# A donor with four flavours: slave bosons and SU(4) conductance

**Student:** I have one site holding at most one electron, coupled to two metallic leads. Double occupation costs infinite energy. How can such a site transmit like a simple resonance?

**Lecturer:** Let us state the model first. The site has $N\ge 2$ degenerate states, called flavours, $\sigma=1,\dots,N$. Tunnelling conserves $\sigma$ and has the same strength for each flavour. Energies are measured from the Fermi level, the temperature is zero, and the bias is infinitesimal. Write the electron operator of the site as $d_\sigma=b^\dagger f_\sigma$, where the boson $b$ marks the empty site and the fermion $f_\sigma$ the occupied one. Then

$$H=\sum_{\alpha k\sigma}\varepsilon_k c^\dagger_{\alpha k\sigma}c_{\alpha k\sigma}+\varepsilon_d\sum_\sigma f^\dagger_\sigma f_\sigma+\sum_{\alpha k\sigma}V_{\alpha k}\left(c^\dagger_{\alpha k\sigma}b^\dagger f_\sigma+\text{h.c.}\right),$$

with $\alpha=L,R$, real $V_{\alpha k}$, and the constraint

$$b^\dagger b+\sum_\sigma f^\dagger_\sigma f_\sigma=1 .$$

The constraint admits the empty site and the $N$ singly occupied states, which is the $U=\infty$ model.

**Student:** You have renamed the problem. The hybridisation now has three operators, so it is harder than before.

**Lecturer:** The mean-field premise removes one of them: replace $b$ by a static number, and impose the constraint on average with a multiplier $\lambda$. The number can be taken real and non-negative, because $b\to be^{i\theta}$, $f_\sigma\to f_\sigma e^{i\theta}$ leaves $H$ unchanged. What remains is quadratic:

$$H_{\rm MF}=\sum_{\alpha k\sigma}\varepsilon_k c^\dagger_{\alpha k\sigma} c_{\alpha k\sigma}+\varepsilon^*\sum_\sigma f^\dagger_\sigma f_\sigma+b\sum_{\alpha k\sigma}V_{\alpha k}(c^\dagger_{\alpha k\sigma} f_\sigma+\text{h.c.})+\lambda(b^2-1),$$

where $\varepsilon^*=\varepsilon_d+\lambda$.

**Student:** Which convention do you use for the width? A factor of two there would land in an exponent.

**Lecturer:** I use half-widths at half maximum:

$$\Gamma_\alpha=\pi\sum_k V_{\alpha k}^2\,\delta(\omega-\varepsilon_k),\qquad \Gamma=\Gamma_L+\Gamma_R .$$

The band is flat, from $-D$ to $D$, and $D$ is much larger than $|\varepsilon^*|$ and $\Gamma^*=b^2\Gamma$. To leading order in these ratios the leads give the self-energy $-i\Gamma^*$, so the retarded function is

$$G_f(\omega)=\frac{1}{\omega-\varepsilon^*+i\Gamma^*}.$$

## The two saddle-point equations

**Student:** What fixes $b$ and $\lambda$?

**Lecturer:** The ground-state energy $E$ of $H_{\rm MF}$ must be stationary in both. By the Hellmann–Feynman theorem, its derivatives are expectation values of the derivatives of $H_{\rm MF}$. The derivative in $\lambda$ gives

$$N n_\sigma+b^2=1,\qquad n_\sigma=\langle f^\dagger_\sigma f_\sigma\rangle .$$

The occupation is the integral of the spectral function up to the Fermi level. It converges, so its lower limit can be moved to $-\infty$:

$$n_\sigma=\int_{-\infty}^{0}\frac{d\omega}{\pi}\,\frac{\Gamma^*}{(\omega-\varepsilon^*)^2+\Gamma^{*2}}=\frac12-\frac1\pi\arctan\frac{\varepsilon^*}{\Gamma^*}.$$

**Student:** And the derivative in $b$? That one contains lead operators.

**Lecturer:** Multiply it by $b$:

$$\sum_{\alpha k\sigma}bV_{\alpha k}\langle c^\dagger_{\alpha k\sigma}f_\sigma+\text{h.c.}\rangle+2\lambda b^2=0 .$$

The equation of motion gives the mixed function $G_{\alpha k,f}=bV_{\alpha k}G_f/(\omega-\varepsilon_k+i0)$. Multiplying by $bV_{\alpha k}$ and summing over $\alpha$ and $k$ turns the prefactor into the self-energy $-i\Gamma^*$. For one flavour, therefore,

$$\sum_{\alpha k}bV_{\alpha k}\langle c^\dagger_{\alpha k\sigma} f_\sigma+\text{h.c.}\rangle=-\frac2\pi\int_{-D}^0 d\omega\,\mathrm{Im}\left[-i\Gamma^*G_f\right]=\frac{2\Gamma^*}{\pi}\int_{-D}^{0}d\omega\,\frac{\omega-\varepsilon^*}{(\omega-\varepsilon^*)^2+\Gamma^{*2}} .$$

The integral is half the logarithm of the denominator, taken between the limits. With $D$ large it becomes $\ln(T^*/D)$, where

$$T^*=\sqrt{\varepsilon^{*2}+\Gamma^{*2}} .$$

Insert this, sum over $N$ flavours, and use $\Gamma^*=b^2\Gamma$. For $b\neq0$ the factor $2b^2$ cancels:

$$\lambda=\varepsilon^*-\varepsilon_d=\frac{N\Gamma}{\pi}\ln\frac{D}{T^*}.$$

**Student:** You divided by $b^2$. Perhaps nature prefers $b=0$, and your resonance is a spurious solution.

**Lecturer:** Then compare energies. Let $E_1(\varepsilon^*,\Gamma^*)$ be the energy per flavour, with that of the uncoupled lead subtracted. The two expectation values just found say

$$\frac{\partial E_1}{\partial\varepsilon^*}=n_\sigma,\qquad \frac{\partial E_1}{\partial\Gamma^*}=\frac1\pi\ln\frac{T^*}{D}.$$

The second follows because $b\,\partial/\partial b=2\Gamma^*\,\partial/\partial\Gamma^*$ at fixed $\varepsilon^*$. Both are satisfied by

$$E_1=\varepsilon^*n_\sigma+\frac{\Gamma^*}{\pi}\left(\ln\frac{T^*}{D}-1\right),$$

which also has the right limit for $\Gamma^*\to0$: it is $\varepsilon^*$ for a filled level and zero for an empty one. The total is $E=NE_1+\lambda(b^2-1)$. Now insert $Nn_\sigma=1-b^2$ and $(N\Gamma^*/\pi)\ln(T^*/D)=-\lambda b^2$:

$$E=\varepsilon^*(1-b^2)-\lambda b^2-\frac{N\Gamma^*}{\pi}-\lambda(1-b^2)=\varepsilon_d-b^2\left(\varepsilon^*+\frac{N\Gamma}{\pi}\right).$$

The point $b=0$ is a decoupled site with one electron, at energy $\varepsilon_d$. For $b\ne0$ we have $n_\sigma<1/N\le1/2$, hence $\varepsilon^*>0$. The bracket is positive, and the hybridised solution lies lower.

## Phase shift and Kondo scale

**Student:** There are still two coupled equations. Where is the phase shift?

**Lecturer:** Use polar coordinates:

$$\varepsilon^*+i\Gamma^*=T^*e^{i\delta},\qquad 0<\delta<\pi .$$

Then $\arctan(\varepsilon^*/\Gamma^*)=\pi/2-\delta$, and the occupation becomes $n_\sigma=\delta/\pi$.

**Student:** That makes $\delta$ an angle in a plane. Why should it be a scattering phase?

**Lecturer:** For each flavour, one combination of lead states couples to the site. Its scattering amplitude at the Fermi level is

$$S=1-2i\Gamma^*G_f(0)=\frac{\varepsilon^*+i\Gamma^*}{\varepsilon^*-i\Gamma^*}=e^{2i\delta}.$$

So $\delta$ is the phase shift, and the site's total occupation $n=Nn_\sigma=1-b^2$ fixes it: $\delta=\pi n/N$.

**Student:** Now the Kondo limit. I expect you to drop $\varepsilon^*$ in the exponent because it is "small".

**Lecturer:** We can prove that it may be dropped. Let $\varepsilon_d=-|\varepsilon_d|$. The second saddle-point equation reads

$$T^*=D\exp\left[-\frac{\pi(|\varepsilon_d|+T^*\cos\delta)}{N\Gamma}\right].$$

Since $\delta<\pi/N\le\pi/2$, the cosine is positive, and so

$$T^*<T_K,\qquad T_K\equiv D\exp\left(-\frac{\pi|\varepsilon_d|}{N\Gamma}\right).$$

Here $T_K$ is an energy. Increase $|\varepsilon_d|/\Gamma$ at fixed $D/\Gamma$ and $N$. Then $T_K/\Gamma\to0$, so $T^*/\Gamma\to0$. Three consequences follow:

- $b^2=T^*\sin\delta/\Gamma\to0$, so $n\to1$.
- $\delta\to\pi/N$.
- The extra term $\pi T^*\cos\delta/(N\Gamma)$ in the exponent tends to zero, so $T^*/T_K\to1$.

In the Kondo limit we therefore have

$$\sqrt{\varepsilon^{*2}+\Gamma^{*2}}=T_K,\qquad \varepsilon^*=T_K\cos\frac{\pi}{N},\qquad \Gamma^*=T_K\sin\frac{\pi}{N}.$$

**Student:** Can the equations have several solutions away from that limit?

**Lecturer:** No. The constraint gives $T^*=\Gamma(1-n)/\sin(\pi n/N)$. Put this into the logarithm of the other equation:

$$F(n)=\ln\frac{T^*(n)}{D}+\frac{\pi}{N\Gamma}\left[|\varepsilon_d|+T^*(n)\cos\frac{\pi n}{N}\right]=0 .$$

On $0<n<1$ both $T^*(n)$ and the cosine decrease. Thus $F$ decreases, from $+\infty$ to $-\infty$, and has one zero.

## Conductance

**Student:** With the resonance at $\varepsilon^*>0$, the Fermi level misses its centre. Doesn't that spoil the conductance?

**Lecturer:** It sets the conductance. $H_{\rm MF}$ is quadratic, so the Landauer formula applies. The renormalised half-widths are $b^2\Gamma_L$ and $b^2\Gamma_R$, and the transmission per flavour at the Fermi level is

$$\mathcal T=4b^4\Gamma_L\Gamma_R|G_f(0)|^2=\frac{4\Gamma_L\Gamma_R}{\Gamma^2}\,\frac{\Gamma^{*2}}{\varepsilon^{*2}+\Gamma^{*2}}=\frac{4\Gamma_L\Gamma_R}{\Gamma^2}\sin^2\delta .$$

For equal couplings the prefactor is 1. Summing over $N$ flavours gives

$$G=N\,\frac{e^2}{h}\sin^2\frac{\pi n}{N}.$$

The flavour sum already includes spin, so there is no additional factor of two.

**Student:** Your boson forbids $n>1$. You cannot now insert $n=2$ and $n=3$.

**Lecturer:** Not from this mean field. For those fillings take a finite repulsion $U$ between each pair of electrons on the site, again with full flavour symmetry. The site function is then

$$G_d(\omega)=\frac{1}{\omega-\varepsilon_d+i\Gamma-\Sigma(\omega)},$$

with $\Sigma$ the interaction self-energy. The new premise is a Fermi-liquid ground state, for which $\mathrm{Im}\,\Sigma(0)=0$ and Luttinger's theorem holds:

$$\mathrm{Im}\int_{-\infty}^{0}d\omega\,G_d\,\frac{\partial\Sigma}{\partial\omega}=0 .$$

**Student:** How does an integral over all filled energies produce a phase at one energy?

**Lecturer:** Because $G_d(1-\partial\Sigma/\partial\omega)=\partial\ln G_d^{-1}/\partial\omega$. Luttinger's theorem lets us add the missing term at no cost:

$$n_\sigma=-\frac1\pi\mathrm{Im}\int_{-\infty}^{0}d\omega\,G_d=-\frac1\pi\Big[\arg G_d^{-1}\Big]_{-\infty}^{0}.$$

Causality keeps $\mathrm{Im}\,G_d^{-1}\ge\Gamma$, so the argument stays between 0 and $\pi$. It starts at $\pi$. At the Fermi level $G_d^{-1}(0)=-\tilde\varepsilon+i\Gamma$, where $\tilde\varepsilon=\varepsilon_d+\mathrm{Re}\,\Sigma(0)$. With $\cot\delta=\tilde\varepsilon/\Gamma$ its argument is $\pi-\delta$. Hence $n_\sigma=\delta/\pi$ again: this is the Friedel sum rule.

Since $\mathrm{Im}\,\Sigma(0)=0$, scattering at the Fermi level is elastic. For equal couplings the transmission is $\Gamma^2|G_d(0)|^2=\sin^2\delta$, and the conductance formula holds for $0\le n\le N$. For $N=4$:

| filling $n$ | phase shift $\delta$ | transmission per flavour | $G$ |
|---|---|---|---|
| 1 | $\pi/4$ | 1/2 | $2e^2/h$ |
| 2 | $\pi/2$ | 1 | $4e^2/h$ |
| 3 | $3\pi/4$ | 1/2 | $2e^2/h$ |

**Student:** But SU(2) at $n=1$ also gives $2e^2/h$. So the conductance there cannot tell me whether I have four flavours.

**Lecturer:** Correct, for that single value. The ways of reaching it differ. For $N=2$, two channels transmit fully, and $\varepsilon^*=0$ in the Kondo limit. For $N=4$, four channels transmit one half each, and $\varepsilon^*=\Gamma^*=T_K/\sqrt2$. The Kondo scales differ as well:

$$\frac{T_K^{(4)}}{T_K^{(2)}}=\exp\left(\frac{\pi|\varepsilon_d|}{4\Gamma}\right).$$

## One arsenic donor in a silicon FinFET

**Student:** Put numbers in. I want to see whether "Kondo limit" survives a finite level depth.

**Lecturer:** Model a single As donor in the channel of a silicon FinFET, between source and drain. The empty site is the ionised donor, and the singly occupied site is the neutral donor. We assume two degenerate valley states, each with two spin states, and tunnelling that conserves both labels. That makes $N=4$. The remaining parameters are assumed too:

- half-bandwidth $D=$ 20 meV,
- level depth $|\varepsilon_d|=$ 10 meV below the Fermi level,
- equal half-widths $\Gamma_L=\Gamma_R=$ 0.75 meV, so $\Gamma=$ 1.50 meV,
- infinite $U$ and zero temperature.

The Kondo formula gives $T_K=$ 0.106 meV, or $T_K/k_B=$ 1.24 K.

**Student:** That is the limiting formula. What do the full mean-field equations say?

**Lecturer:** Solve $F(n)=0$. The results are:

| quantity | full saddle point | Kondo limit |
|---|---|---|
| occupation $n$ | 0.954 | 1 |
| $T^*$ (meV) | 0.102 | 0.106 |
| $\varepsilon^*$ (meV) | 0.0750 | 0.0753 |
| $\Gamma^*$ (meV) | 0.0697 | 0.0753 |
| $G$ in units of $e^2/h$ | 1.85 | 2 |

The wide-band premise is met: $T^*/D=$ 0.00512. The weight of the empty configuration is $b^2=$ 0.0464. It lowers the phase shift below $\pi/4$, and with it the conductance.

The full saddle-point conductance is compared with its Kondo limit $2e^2/h$ as the level depth $|\varepsilon_d|$ varies, with $N=4$, $D=$ 20 meV and equal half-widths $\Gamma_L=\Gamma_R=$ 0.75 meV held fixed. The conductance approaches the limit from below as the level deepens, and at our depth of 10 meV a small gap remains.

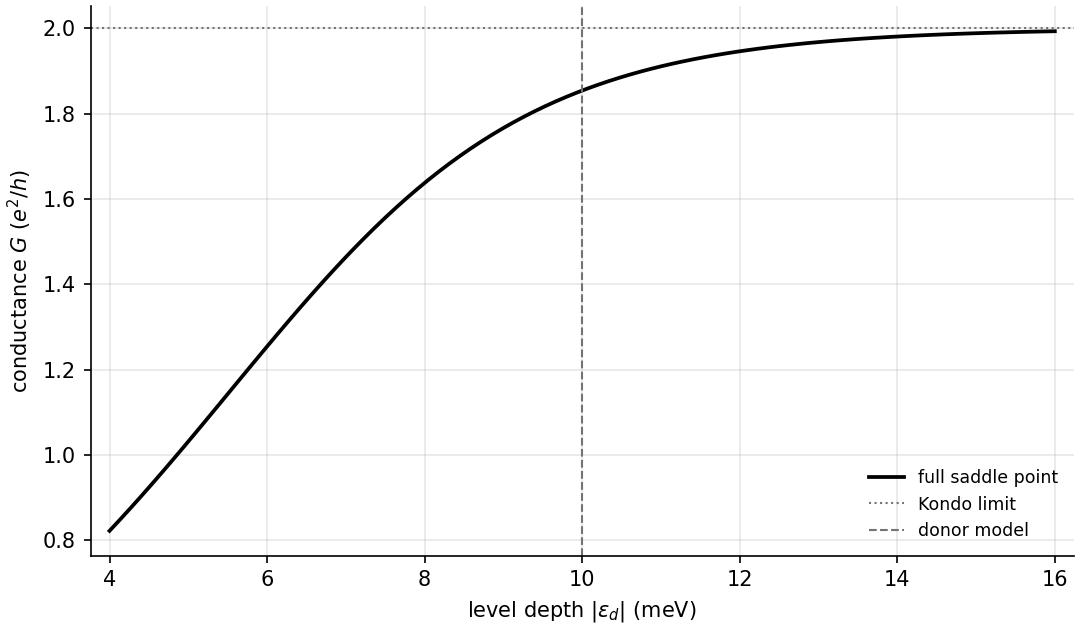

**Student:** And if I remove one valley state but keep every other parameter?

**Lecturer:** Then $N=2$, and the Kondo formula gives $T_K/k_B=$ 0.00657 K. The second valley state raises the scale by a factor of 188. For the four-flavour donor model, the saddle-point conductance is $G=$ 71.8 nA/mV, against 77.5 nA/mV for $2e^2/h$ in the Kondo limit.